# Thickness profile of a lobed source: the small-source assumption

**Question.** A point source with lobe $\cos^n\theta$ gives the thickness profile $(1+r^2/h^2)^{-(n+3)/2}$ on a plane at height $h$. What changes when the mouth of the crucible has a radius $a$?

**Answer derived below.** For a uniformly emitting mouth, the flux on the axis falls by the fraction $(n+3)a^2/(4h^2)$ to first order in $a^2/h^2$. To the same order, the relative thickness rises at every $r>0$, and near the axis it falls off as if the lobe exponent were smaller.

## 1. Premises and symbols

- The mouth is a flat disc of radius $a$, centred on the axis. The substrate plane is parallel to it at distance $h$ and does not move.
- Atoms travel in straight lines from mouth to plane, without collisions and without re-emission from other surfaces.
- $N$ is the total number of Ga atoms emitted per unit time. $F$ is the number arriving per unit area and time.
- $\theta$ is the angle from the normal of the mouth, $0\le\theta<\pi/2$, and $n\ge 0$.
- Sticking probability and film density are the same at all points of the plane, so thickness $t$ is proportional to $F$. The film is thin enough that $h$ stays fixed.
- Each element of the mouth emits the same lobe $\cos^n\theta$ about its own normal. This premise is kept throughout; the size of the mouth is what varies.

Abbreviations:

$$m=\frac{n+3}{2},\qquad \rho=\frac{r}{h},\qquad u=\rho^2,\qquad \varepsilon=\frac{a}{h}.$$

## 2. The point-source result

Emission per unit solid angle is $I(\theta)=I_0\cos^n\theta$. Normalisation over the half-space:

$$N=2\pi I_0\int_0^{\pi/2}\cos^n\theta\,\sin\theta\,d\theta=\frac{2\pi I_0}{n+1}
\quad\Rightarrow\quad I_0=\frac{(n+1)N}{2\pi}.$$

A point of the plane at radius $r$ lies at distance $h/\cos\theta$ from the source. The plane is inclined to the beam there, which gives one more factor $\cos\theta$:

$$F=\frac{I(\theta)\cos\theta}{(h/\cos\theta)^2}=\frac{I_0}{h^2}\cos^{n+3}\theta .$$

With $\cos\theta=(1+r^2/h^2)^{-1/2}$,

$$F_{\rm pt}(r)=F_0\,g(\rho),\qquad g(\rho)=(1+\rho^2)^{-m},\qquad F_0=\frac{(n+1)N}{2\pi h^2}.$$

Since $g(0)=1$, $g$ is also the relative thickness $t(r)/t(0)$.

## 3. Where the assumption enters

The step "a point at radius $r$ lies at distance $h/\cos\theta$" assigns one distance and one angle to all atoms that arrive there. For a mouth of finite size, an atom leaving from position $\mathbf s$ has the lateral displacement $\mathbf r-\mathbf s$, not $\mathbf r$.

Let $w(\mathbf s)$ be the share of the emission per unit area of mouth, with $\int w\,d^2s=1$. Adding the contributions of all elements gives

$$F(\mathbf r)=F_0\int w(\mathbf s)\;g\!\left(\frac{|\mathbf r-\mathbf s|}{h}\right)d^2s .$$

The small-source assumption replaces this average of $g$ by the value of $g$ at the centre of the mouth. For emission symmetric about the axis, the leading error is set by how much $g$ curves over the width of the mouth.

## 4. First correction

**Expansion.** Expand $g$ in powers of $\mathbf s$ about $\mathbf r$, at fixed $\rho$. Let $w$ be symmetric under rotation about the axis. Then

- the terms of odd order in $\mathbf s$ average to zero;
- the second moments are $\langle s_is_j\rangle=\tfrac12\langle s^2\rangle\delta_{ij}$.

The second-order term is $\tfrac12\langle s_is_j\rangle\partial_i\partial_j g$, so

$$\frac{F}{F_0}=g+\frac{\langle s^2\rangle}{4h^2}\,\nabla_\rho^2 g+O(\varepsilon^4),$$

where $\nabla_\rho^2$ is the two-dimensional Laplacian in the scaled coordinates $\mathbf r/h$.

**Laplacian.** For a function of $\rho$ alone,

$$\nabla_\rho^2 g=\frac1\rho\frac{d}{d\rho}\left(\rho\frac{dg}{d\rho}\right)=\frac{4m\,(m\rho^2-1)}{(1+\rho^2)^{m+2}} .$$

**Uniform mouth.** Here $w=1/(\pi a^2)$ and $\langle s^2\rangle=a^2/2$. Hence

$$\boxed{\;\frac{F(r)}{F_0}=(1+u)^{-m}\left[1+\frac{m\varepsilon^2}{2}\,\frac{mu-1}{(1+u)^2}\right]+O(\varepsilon^4)\;}$$

**On the axis**, $u=0$:

$$\frac{F(0)}{F_0}=1-\frac{m\varepsilon^2}{2}=1-\frac{(n+3)a^2}{4h^2}\quad\text{to first order in }\varepsilon^2 .$$

**Relative thickness.** Both $F(r)$ and $F(0)$ change, so the quotient must be expanded too. The bracket gains $+m\varepsilon^2/2$ from the denominator, and

$$\frac{mu-1}{(1+u)^2}+1=\frac{u(m+2+u)}{(1+u)^2}.$$

Therefore

$$\boxed{\;\frac{t(r)}{t(0)}=(1+u)^{-m}\left[1+\frac{m\varepsilon^2}{2}\,\frac{u(m+2+u)}{(1+u)^2}\right]+O(\varepsilon^4)\;}$$

The added term is positive for $u>0$. To this order, a finite mouth raises the relative thickness at every $r>0$.

## 5. Sign of the flux change, and conservation

In this section the flux change is taken to first order in $\varepsilon^2$. It has the sign of $mu-1$ and vanishes at

$$r_c=\frac{h}{\sqrt m}=h\sqrt{\frac{2}{n+3}} .$$

Inside $r_c$ the flux falls; outside it rises. Atoms are moved outward, not lost. To see this, integrate the correction over a disc of radius $r$ on the plane, using

$$\frac{d}{du}\left[-\frac{u}{(1+u)^{m+1}}\right]=\frac{mu-1}{(1+u)^{m+2}},\qquad \pi h^2F_0=(m-1)N .$$

The change in the number of atoms caught per unit time inside $r$ is

$$\frac{\Delta N(r)}{N}=-\frac{m(m-1)\varepsilon^2}{2}\,\frac{u}{(1+u)^{m+1}}\quad\text{to first order in }\varepsilon^2 .$$

This is negative for finite $r>0$ and tends to zero as $r\to\infty$. The whole plane still receives $N$.

For comparison, the point source puts the fraction $1-(1+u)^{1-m}$ of its atoms inside $r$.

## 6. Closed form on the axis

On the axis the average over a uniform mouth can be done without expansion. With $s$ now measured in units of $a$,

$$\frac{F(0)}{F_0}=\int_0^1\frac{2s\,ds}{(1+\varepsilon^2s^2)^m}
=\frac{1-(1+\varepsilon^2)^{1-m}}{(m-1)\varepsilon^2}.$$

Inserting $F_0$ and $m-1=(n+1)/2$ gives

$$F(0)=\frac{N}{\pi a^2}\left[1-\left(1+\frac{a^2}{h^2}\right)^{-(n+1)/2}\right].$$

**Bounds on the remainder.** For $x\ge0$, Taylor's theorem gives

$$1-mx\;\le\;(1+x)^{-m}\;\le\;1-mx+\tfrac12m(m+1)x^2 .$$

Put $x=\varepsilon^2s^2$ and average over the disc, where $\langle s^2\rangle=\tfrac12$ and $\langle s^4\rangle=\tfrac13$ in units of $a$:

$$1-\frac{m\varepsilon^2}{2}\;\le\;\frac{F(0)}{F_0}\;\le\;1-\frac{m\varepsilon^2}{2}+\frac{m(m+1)\varepsilon^4}{6}.$$

The first-order formula thus overstates the loss on the axis, by at most the last term.

## 7. What a point-source fit would report

Suppose the true mouth is a uniform disc, but the data are read with the point-source formula.

**Apparent lobe exponent.** Keep $h$ at its true value and match the fall of thickness near the axis. The corrected profile starts as

$$\frac{t(r)}{t(0)}=1-m\left[1-\frac{(m+2)\varepsilon^2}{2}\right]u+\dots$$

A point source would give $1-m_{\rm app}u$. With $n_{\rm app}=2m_{\rm app}-3$,

$$n_{\rm app}=n-\frac{(n+3)(n+7)}{4}\,\frac{a^2}{h^2}\quad\text{to first order in }\varepsilon^2 .$$

The size of the mouth is misread as a broader lobe.

The initial slope also has a closed form. By the divergence theorem, the disc average of $\nabla_\rho^2g$ equals $2g'(\varepsilon)/\varepsilon=-4m(1+\varepsilon^2)^{-m-1}$. At the axis the slope of a smooth radial function with respect to $u$ is one quarter of its Laplacian. Hence

$$m_{\rm app}=\frac{m(1+\varepsilon^2)^{-m-1}}{F(0)/F_0}.$$

**Apparent height.** Now keep $n$ at its true value and adjust the height. Two readings are possible:

- From the flux on the axis with known $N$: $F(0)\propto1/h_F^2$ gives $h_F=h+\dfrac{(n+3)a^2}{8h}$.
- From the fall of thickness near the axis: $m/h_t^2$ must equal the true initial slope in $r^2$, which gives $h_t=h+\dfrac{(n+7)a^2}{8h}$.

Both hold to first order in $\varepsilon^2$. Their difference is

$$h_t-h_F=\frac{a^2}{2h},$$

independent of $n$. A point source moved back along the axis, with $n$ and $N$ unchanged, can match the flux or the curvature to this order, but not both.

## 8. Size for a Ga source with a short crucible

Model values, all assumed: lobe exponent $n=$ 2, mouth radius $a=$ 15 mm, height $h=$ 120 mm, total emission $N=$ 10¹⁷ s⁻¹. The wafer radius is set to 50 mm. The results belong to this model source.

**Expansion parameter.** $\varepsilon^2=$ 0.0156.

**On-axis flux.**

- Point source: 3.32 × 10¹⁴ cm⁻² s⁻¹.
- Uniform mouth, closed form: 3.25 × 10¹⁴ cm⁻² s⁻¹.
- Loss to first order: 1.95 %. Loss from the closed form: 1.92 %.

**Flux across the wafer**, in units of $F_0$. The last column is the disc average of Section 3, integrated numerically off the axis and taken from the closed form on it.

| $r$ (mm) | point source | first order | full average |
|---|---|---|---|
| 0 | 1 | 0.98047 | 0.98082 |
| 25 | 0.89923 | 0.88485 | 0.88503 |
| 50 | 0.67018 | 0.66480 | 0.66479 |

The first-order radius of unchanged flux is $r_c=$ 75.9 mm, which lies outside the wafer. To first order, each point of the wafer therefore receives less than the point-source formula predicts.

**Relative thickness at the wafer edge.**

- Point source: $t/t(0)=$ 0.6702.
- First-order correction included: 0.6779.
- Full average: 0.6778.

The first correction raises the edge-to-centre ratio by 1.15 % of its point-source value. For a film grown to 500 nm at the centre, the edge is 335.1 nm thick by the point-source formula and 338.9 nm with the correction.

The loss at the centre exceeds the change in the edge-to-centre ratio, because the edge loses flux as well and part of the loss cancels in the quotient.

The first-order change, in per cent of the point-source value at the same $r$, is plotted for the flux and for the relative thickness, with $n=$ 2, $a=$ 15 mm and $h=$ 120 mm held fixed. The flux is lowered over the whole wafer and raised only beyond $r_c$, while the relative thickness is raised at every $r>0$.

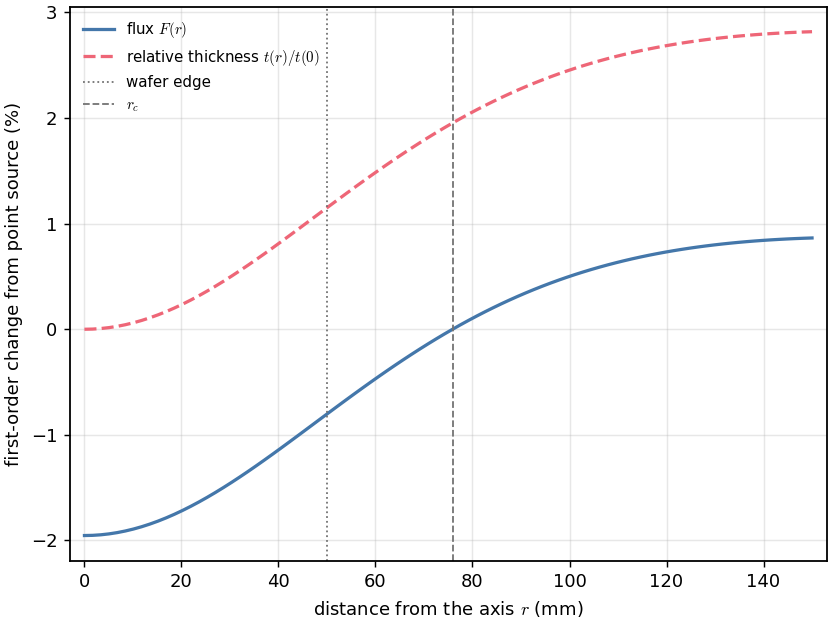

**Atoms caught by the wafer.** The point source delivers 21.3 % of $N$ to the wafer area. The finite mouth lowers this by 0.290 percentage points to first order.

**Misread parameters.**

- Apparent exponent: 1.82 to first order, 1.83 from the closed form, against the true value 2.
- Apparent height from flux: 121.2 mm. From curvature: 122.1 mm. Both are first-order values.

## 9. Non-uniform emission over the mouth

For any rotationally symmetric $w$, the first correction depends on the mouth through $\langle s^2\rangle$ alone. The loss on the axis is

$$1-\frac{F(0)}{F_0}=\frac{m\langle s^2\rangle}{h^2}\quad\text{to first order in }\varepsilon^2 .$$

| emission over the mouth | $\langle s^2\rangle$ | first-order loss on axis |
|---|---|---|
| concentrated at the centre | $0$ | $0$ |
| $w\propto1-s^2/a^2$ | $a^2/3$ | $m\varepsilon^2/3$ |
| uniform | $a^2/2$ | $m\varepsilon^2/2$ |
| concentrated at the rim | $a^2$ | $m\varepsilon^2$ |

The rim case sets a limit. Since $(1+s^2/h^2)^{-m}$ decreases with $s$, any distribution within the mouth obeys

$$(1+\varepsilon^2)^{-m}\le\frac{F(0)}{F_0}\le1 .$$

For the model source the loss on the axis cannot exceed 3.80 %, however the emission is spread over the mouth, provided each element keeps the same lobe.

## 10. Exercises

**1.** How wide may a uniform mouth be if the point-source formula is to give the on-axis flux with a loss of at most 1 % of $F_0$? Use $n$ and $h$ of the model source.

*Solution.* By Section 6 the loss is at most $m\varepsilon^2/2$. It is sufficient that

$$a\le h\sqrt{\frac{4\delta}{n+3}},$$

with $\delta$ the permitted fraction. This gives $a=$ 10.7 mm.

**2.** The same source is moved to twice the height, with $a$, $n$ and $N$ fixed. By what factors do the point-source flux on the axis and its first-order fractional correction change?

*Solution.* $F_0\propto h^{-2}$ and $m\varepsilon^2/2\propto h^{-2}$. Both fall to $1/4$. The absolute flux correction, their product, falls to $1/16$.

**3.** Show that the first-order fractional loss on the axis is larger for a more strongly lobed source of the same mouth.

*Solution.* The loss is $(n+3)a^2/(4h^2)$, which increases with $n$. A narrower lobe curves more strongly at its maximum, so averaging it over the mouth lowers the maximum more.